# Diffuse X-ray scattering from a solid solution: Laue term and short-range order

## 1. Model, conventions, statement

**System.** A model contact-metal film of composition Cu₃Au, quenched from above its ordering temperature. The quench is taken to freeze the site occupations. Species A is gold, with site fraction $c=1/4$; species B is copper, with site fraction $1-c$. The derivations hold for any $0<c<1$.

**Lattice.** $N$ sites $\mathbf R_n$ of a Bravais lattice fill a block with periodic boundaries. Each site holds one atom, at rest on its lattice point. Translations $\mathbf R$ are counted modulo the block, so there are $N$ of them. The wavevectors $\mathbf Q$ are those with $e^{i\mathbf Q\cdot\mathbf T}=1$ for every block period $\mathbf T$.

**Waves.** Waves vary as $e^{i(\omega t-\mathbf k\cdot\mathbf r)}$, and $\mathbf Q=\mathbf k_\text{out}-\mathbf k_\text{in}$. Scattering is elastic and kinematic: each atom sees the unattenuated incident wave, and each photon scatters once. Amplitudes are in units of the amplitude from one free electron, so the polarisation factor is divided out.

**Intensity.** An atom of species A or B scatters with the complex factor $f_A(\mathbf Q)$ or $f_B(\mathbf Q)$, whatever its neighbours. With $f_n$ the factor of the atom on site $n$,

$$I(\mathbf Q)=\Big|\sum_n f_n\,e^{i\mathbf Q\cdot\mathbf R_n}\Big|^2 .$$

**Abbreviations.**

$$\bar f=c f_A+(1-c)f_B,\qquad \Delta=f_A-f_B .$$

**Lattice sum.** Let $L(\mathbf Q)=\sum_n e^{i\mathbf Q\cdot\mathbf R_n}$. Shifting all sites by a lattice translation $\mathbf t$ permutes the terms, so $L=e^{i\mathbf Q\cdot\mathbf t}L$. Either $L=0$, or $e^{i\mathbf Q\cdot\mathbf t}=1$ for every $\mathbf t$. The second case means that $\mathbf Q$ is a reciprocal-lattice vector $\mathbf G$, and then $L=N$. Hence

$$L(\mathbf Q)=N\,\delta_{\mathbf Q,\mathbf G},$$

where the delta is 1 if $\mathbf Q$ is any reciprocal-lattice vector and 0 otherwise.

**Result to be derived.**

$$\boxed{\;\langle I(\mathbf Q)\rangle=N^2|\bar f|^2\,\delta_{\mathbf Q,\mathbf G}+N c(1-c)|\Delta|^2\,S(\mathbf Q),\qquad S(\mathbf Q)=\sum_{\mathbf R}\alpha_{\mathbf R}\,e^{i\mathbf Q\cdot\mathbf R}\;}$$

The sum includes $\mathbf R=0$, where $\alpha_0=1$. The $\alpha_{\mathbf R}$ are the Warren–Cowley short-range-order parameters. If they vanish for all $\mathbf R\neq0$, then $S=1$, and the diffuse part is the Laue monotonic term $Nc(1-c)|\Delta|^2$. Its remaining dependence on $\mathbf Q$ is that of the atomic factors.

## 2. Route A: fluctuating amplitude, ensemble average

**Step 1: occupation variable.** Let $s_n=1$ if site $n$ holds A, and $s_n=0$ if it holds B. Take an ensemble of frozen configurations whose statistics are invariant under lattice translations, with

$$\langle s_n\rangle=c .$$

Define the fluctuation $u_n=s_n-c$, so that $\langle u_n\rangle=0$.

**Step 2: split the scattering factor.**

$$f_n=f_B+s_n\Delta=f_B+c\Delta+u_n\Delta=\bar f+u_n\Delta .$$

The amplitude splits accordingly:

$$\sum_n f_n e^{i\mathbf Q\cdot\mathbf R_n}=\bar f\,L(\mathbf Q)+\Delta\,U(\mathbf Q),\qquad U(\mathbf Q)=\sum_n u_n e^{i\mathbf Q\cdot\mathbf R_n}.$$

**Step 3: square and average.**

$$\langle I\rangle=|\bar f|^2|L|^2+2\,\mathrm{Re}\big[\bar f^*\Delta\,L^*\langle U\rangle\big]+|\Delta|^2\langle|U|^2\rangle .$$

Since $\langle u_n\rangle=0$, also $\langle U\rangle=0$. The cross term vanishes.

**Step 4: correlation function.** Translation invariance makes $\langle u_nu_{n+\mathbf R}\rangle$ independent of $n$; the index $n+\mathbf R$ denotes the site at $\mathbf R_n+\mathbf R$. Define

$$\alpha_{\mathbf R}=\frac{\langle u_nu_{n+\mathbf R}\rangle}{c(1-c)} .$$

At $\mathbf R=0$ use $s_n^2=s_n$:

$$\langle u_n^2\rangle=\langle s_n\rangle-c^2=c(1-c)\quad\Rightarrow\quad\alpha_0=1 .$$

Exchanging the two sites gives $\alpha_{-\mathbf R}=\alpha_{\mathbf R}$, so $S$ is real.

**Step 5: sum over pairs.**

$$\langle|U|^2\rangle=\sum_n\sum_{\mathbf R}\langle u_nu_{n+\mathbf R}\rangle e^{i\mathbf Q\cdot\mathbf R}=N c(1-c)\sum_{\mathbf R}\alpha_{\mathbf R}e^{i\mathbf Q\cdot\mathbf R}.$$

With $|L|^2=N^2\delta_{\mathbf Q,\mathbf G}$ this is the boxed result. $\square$

**Consequence 1: positivity.** $S=\langle|U|^2\rangle/[Nc(1-c)]\ge0$ at every $\mathbf Q$. A proposed set of $\alpha_{\mathbf R}$ that makes $S$ negative somewhere belongs to no ensemble.

**Consequence 2: meaning of the sign.** Let $P_{B|A}(\mathbf R)$ be the probability that the site at $\mathbf R$ from an A atom holds B. Then

$$cP_{B|A}=\langle s_n(1-s_{n+\mathbf R})\rangle=c-c^2-c(1-c)\alpha_{\mathbf R},$$

$$\alpha_{\mathbf R}=1-\frac{P_{B|A}(\mathbf R)}{1-c}.$$

Negative $\alpha_{\mathbf R}$ means more unlike pairs at $\mathbf R$ than for independent occupation; positive $\alpha_{\mathbf R}$ means fewer.

**Consequence 3: Laue limit.** If different sites are occupied independently, $\langle u_nu_{n+\mathbf R}\rangle=\langle u_n\rangle\langle u_{n+\mathbf R}\rangle=0$ for $\mathbf R\ne0$. Then $S=1$.

**Open crystal.** Drop the periodic boundaries and let $\mathbf Q$ be arbitrary. Let $N_{\mathbf R}$ be the number of sites $n$ for which $\mathbf R_n+\mathbf R$ also lies in the crystal. Steps 1 to 4 are unchanged, and step 5 gives

$$\langle I\rangle=|\bar f|^2|L(\mathbf Q)|^2+c(1-c)|\Delta|^2\sum_{\mathbf R}N_{\mathbf R}\,\alpha_{\mathbf R}\,e^{i\mathbf Q\cdot\mathbf R}.$$

If $\alpha_{\mathbf R}=0$ beyond a fixed range and all edges of the crystal grow, then $N_{\mathbf R}/N\to1$ for each contributing $\mathbf R$. The diffuse intensity per site tends to that of the periodic block.

## 3. Route B: counting pairs in one crystal

This route takes one frozen configuration. It uses neither a mean scattering factor nor an ensemble at the start.

**Step 1: order the intensity by separation.**

$$I(\mathbf Q)=\sum_{\mathbf R}e^{i\mathbf Q\cdot\mathbf R}\sum_n f_n^*f_{n+\mathbf R}.$$

Let $N_{ij}(\mathbf R)$ be the number of sites $n$ with species $i$ on $n$ and species $j$ on $n+\mathbf R$. The inner sum becomes

$$N_{AA}|f_A|^2+N_{AB}f_A^*f_B+N_{BA}f_B^*f_A+N_{BB}|f_B|^2 .$$

**Step 2: reduce four counts to one.** The crystal holds $Nc$ atoms A and $N(1-c)$ atoms B. Every site is the start of one pair with separation $\mathbf R$, and the end of one. Therefore

$$N_{AA}+N_{AB}=Nc,\qquad N_{AA}+N_{BA}=Nc,\qquad N_{AB}+N_{BB}=N(1-c).$$

The first two give $N_{AB}=N_{BA}$. One count is left free. Parametrise it by

$$N_{AB}(\mathbf R)=Nc(1-c)(1-\hat\alpha_{\mathbf R}).$$

The hat marks a count in one crystal. The other two counts follow:

$$N_{AA}=N\big[c^2+c(1-c)\hat\alpha_{\mathbf R}\big],\qquad N_{BB}=N\big[(1-c)^2+c(1-c)\hat\alpha_{\mathbf R}\big].$$

**Step 3: insert and collect.** The part without $\hat\alpha_{\mathbf R}$ is

$$N\big[c^2|f_A|^2+c(1-c)(f_A^*f_B+f_B^*f_A)+(1-c)^2|f_B|^2\big]=N|\bar f|^2 .$$

The part with $\hat\alpha_{\mathbf R}$ is

$$Nc(1-c)\hat\alpha_{\mathbf R}\big[|f_A|^2-f_A^*f_B-f_B^*f_A+|f_B|^2\big]=Nc(1-c)\hat\alpha_{\mathbf R}|\Delta|^2 .$$

The mean scattering factor and the contrast have come out of the counting.

**Step 4: sum over separations.** The first part does not depend on $\mathbf R$, and $\sum_{\mathbf R}e^{i\mathbf Q\cdot\mathbf R}=N\delta_{\mathbf Q,\mathbf G}$. Thus

$$I(\mathbf Q)=N^2|\bar f|^2\delta_{\mathbf Q,\mathbf G}+Nc(1-c)|\Delta|^2\sum_{\mathbf R}\hat\alpha_{\mathbf R}e^{i\mathbf Q\cdot\mathbf R}.$$

This holds for the single configuration. Averaging over configurations of the same composition replaces $\hat\alpha_{\mathbf R}$ by $\alpha_{\mathbf R}=\langle\hat\alpha_{\mathbf R}\rangle$ and gives the boxed result. $\square$

**Two sum rules.** No site holds both species, so $N_{AB}(0)=0$ and $\hat\alpha_0=1$. Summing over all separations pairs every A with every B once:

$$\sum_{\mathbf R}N_{AB}(\mathbf R)=N^2c(1-c)\quad\Rightarrow\quad\sum_{\mathbf R}\hat\alpha_{\mathbf R}=0 .$$

At $\mathbf Q=\mathbf G$ the diffuse term of a crystal with fixed composition is therefore zero.

**Laue limit by counting.** Let all arrangements of the given atoms be equally likely. Then $\langle\hat\alpha_{\mathbf R}\rangle$ is the same for all $N-1$ nonzero $\mathbf R$, and the sum rules fix it:

$$\langle\hat\alpha_{\mathbf R}\rangle=-\frac1{N-1}\quad(\mathbf R\neq0).$$

For $\mathbf Q\neq\mathbf G$ the nonzero translations have $\sum_{\mathbf R\ne0}e^{i\mathbf Q\cdot\mathbf R}=-1$, so

$$S(\mathbf Q)=1+\frac1{N-1}=\frac N{N-1}\;\to\;1\quad(N\to\infty).$$

**Check on a ring.** Take 8 sites at unit spacing on a ring, with A on sites 0 and 2. Then $c=1/4$ and $Nc(1-c)=3/2$. The counts for $R=1,2,3,4$ are $N_{AB}=2,1,2,2$, hence

$$\hat\alpha_1=-\tfrac13,\quad\hat\alpha_2=\tfrac13,\quad\hat\alpha_3=-\tfrac13,\quad\hat\alpha_4=-\tfrac13 .$$

- Sum rule: $1+2(\hat\alpha_1+\hat\alpha_2+\hat\alpha_3)+\hat\alpha_4=0$.
- At $Q=3\pi/4$ the series gives $S=4/3$, so the diffuse intensity is $\tfrac32\cdot\tfrac43|\Delta|^2=2|\Delta|^2$.
- Directly: the uniform part $f_B$ cancels around the ring, and the two A sites leave $|\Delta|^2\,|1+e^{3\pi i/2}|^2=2|\Delta|^2$.

In this single crystal $S$ differs from 1. The structureless Laue term belongs to the average over arrangements.

## 4. What each route assumes

**Both routes**

- Kinematic, elastic scattering.
- Atoms at rest on an undistorted Bravais lattice, one atom per site.
- Scattering factors set by the species on the site alone.
- Periodic boundaries for the boxed form.

**Route A adds**

- An ensemble with translation-invariant one-site and two-site averages.
- An intensity averaged over that ensemble.
- For the Laue limit: uncorrelated occupations on different sites.

The composition of a single member may fluctuate. Then $\sum_{\mathbf R}\alpha_{\mathbf R}$ need not vanish, because it equals $\langle U(0)^2\rangle/[Nc(1-c)]$, the scaled variance of the number of A atoms.

**Route B adds**

- Periodic boundaries already in the counting: they give each site one partner at every $\mathbf R$.
- A composition $c$ that is the actual fraction in the crystal.
- No statistical premise for the single-crystal formula; an average at fixed composition for the boxed form.
- For the Laue limit: equally likely arrangements and $N\to\infty$.

**Where they meet.** In an ensemble with fixed composition and translation-invariant statistics, $\langle N_{AB}(\mathbf R)\rangle/N=cP_{B|A}(\mathbf R)=c(1-c)(1-\alpha_{\mathbf R})$. The two definitions of $\alpha_{\mathbf R}$ then coincide.

## 5. Application to the quenched Cu₃Au model

**Geometry.** Write $\mathbf Q=(2\pi/a)(h,k,l)$ on the cubic axes of the fcc lattice. The compiled lattice constant of L1₂ Cu₃Au is $a=$ 3.75 Å (Nepal 2019); the model assumes the same value for the quenched state. Cu Kα radiation is represented by one assumed wavelength, $\lambda=$ 1.54 Å. From $|\mathbf Q|=4\pi\sin\theta/\lambda$, the position $(1,0,0)$ lies at

$$2\theta=2\arcsin\frac{\lambda}{2a},$$

which is 23.7°.

**Shell sums.** The 12 nearest neighbours sit at $\tfrac a2\langle110\rangle$, the 6 second neighbours at $a\langle100\rangle$. With $x=\cos\pi h$, $y=\cos\pi k$, $z=\cos\pi l$,

$$S=1+4\alpha_1(xy+yz+zx)+2\alpha_2(\cos2\pi h+\cos2\pi k+\cos2\pi l),$$

where $\alpha_1,\alpha_2$ belong to the two shells and all further $\alpha_{\mathbf R}$ are set to zero.

**Model order.** Assume $\alpha_1=-\beta$ and $\alpha_2=\beta$ with $\beta=$ 0.12. Using $\cos2\pi h=2x^2-1$,

$$S=1-6\beta+2\beta\big[(x-y)^2+(y-z)^2+(z-x)^2\big].$$

- **Minimum.** The bracket is nonnegative and vanishes for $x=y=z$. The minimum is $1-6\beta=$ 0.28, so the positivity condition is met.
- **Maximum.** The bracket is convex in $x,y,z$, so its maximum on the cube $-1\le x,y,z\le1$ is reached at a corner. A corner with one sign unlike the other two gives 8. The maximum is $1+10\beta=$ 2.2.
- **Position.** These corners are integers $h,k,l$ of mixed parity, such as $(1,0,0)$ and $(1,1,0)$. The reciprocal-lattice points of fcc have unmixed parity. The diffuse maxima of $S$ therefore lie between the Bragg peaks.
- **Neighbours.** A nearest neighbour of gold is copper with probability $(1-c)(1+\beta)=$ 0.84, against $3/4$ for independent occupation.

**Intensity at (1,0,0).** The assumed scattering factors at this $|\mathbf Q|$, in electron units, are:

| Species | Real part | Imaginary part |
|---|---|---|
| Au (A) | 68 | 7 |
| Cu (B) | 24 | 0.6 |

| Quantity per site, electron units squared | Value |
|---|---|
| Laue term $c(1-c)\lvert\Delta\rvert^2$ | 371 |
| With short-range order, $c(1-c)\lvert\Delta\rvert^2S$ | 815 |

**Conservation.** Sum $S$ over the $N$ wavevectors of one reciprocal cell. Since $\sum_{\mathbf Q}e^{i\mathbf Q\cdot\mathbf R}=N\delta_{\mathbf R,0}$,

$$\frac1N\sum_{\mathbf Q}S(\mathbf Q)=\alpha_0=1 .$$

Short-range order redistributes $S$ within the cell and leaves its mean at the Laue value.

The plot below shows $S$ for $\beta=$ 0.12 along the lines $(h,0,0)$ and $(h,1,0)$, with the Laue value for comparison. Along $(h,0,0)$, $S$ lies below the Laue value around the Bragg positions $h=0$ and $h=2$, and rises to 2.2 midway between them. Along $(h,1,0)$ it stays above the Laue value throughout, dipping only to 1.72 between the maxima at integer $h$.

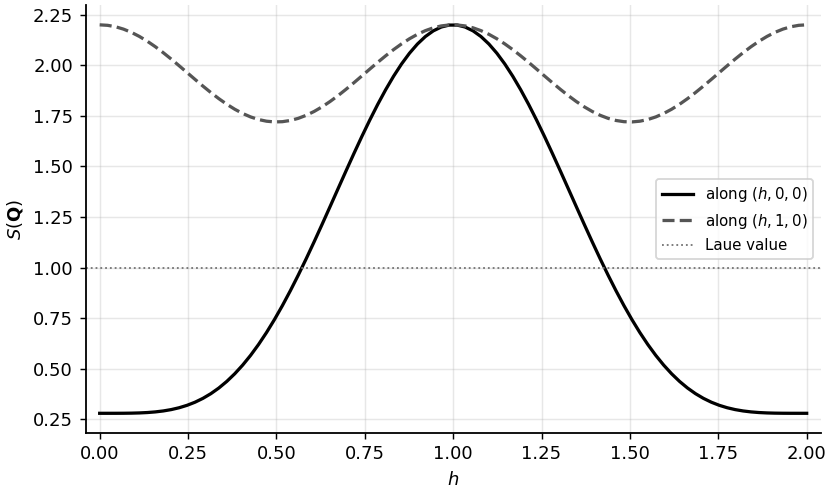

**Inversion.** The same orthogonality gives

$$\alpha_{\mathbf R}=\frac1N\sum_{\mathbf Q}S(\mathbf Q)\,e^{-i\mathbf Q\cdot\mathbf R}.$$

Dividing the diffuse intensity by $Nc(1-c)|\Delta(\mathbf Q)|^2$ at each $\mathbf Q$, where $\Delta\neq0$, yields $S$; its Fourier coefficients are the order parameters. For the model above, the coefficient at a nearest-neighbour vector returns $-\beta$.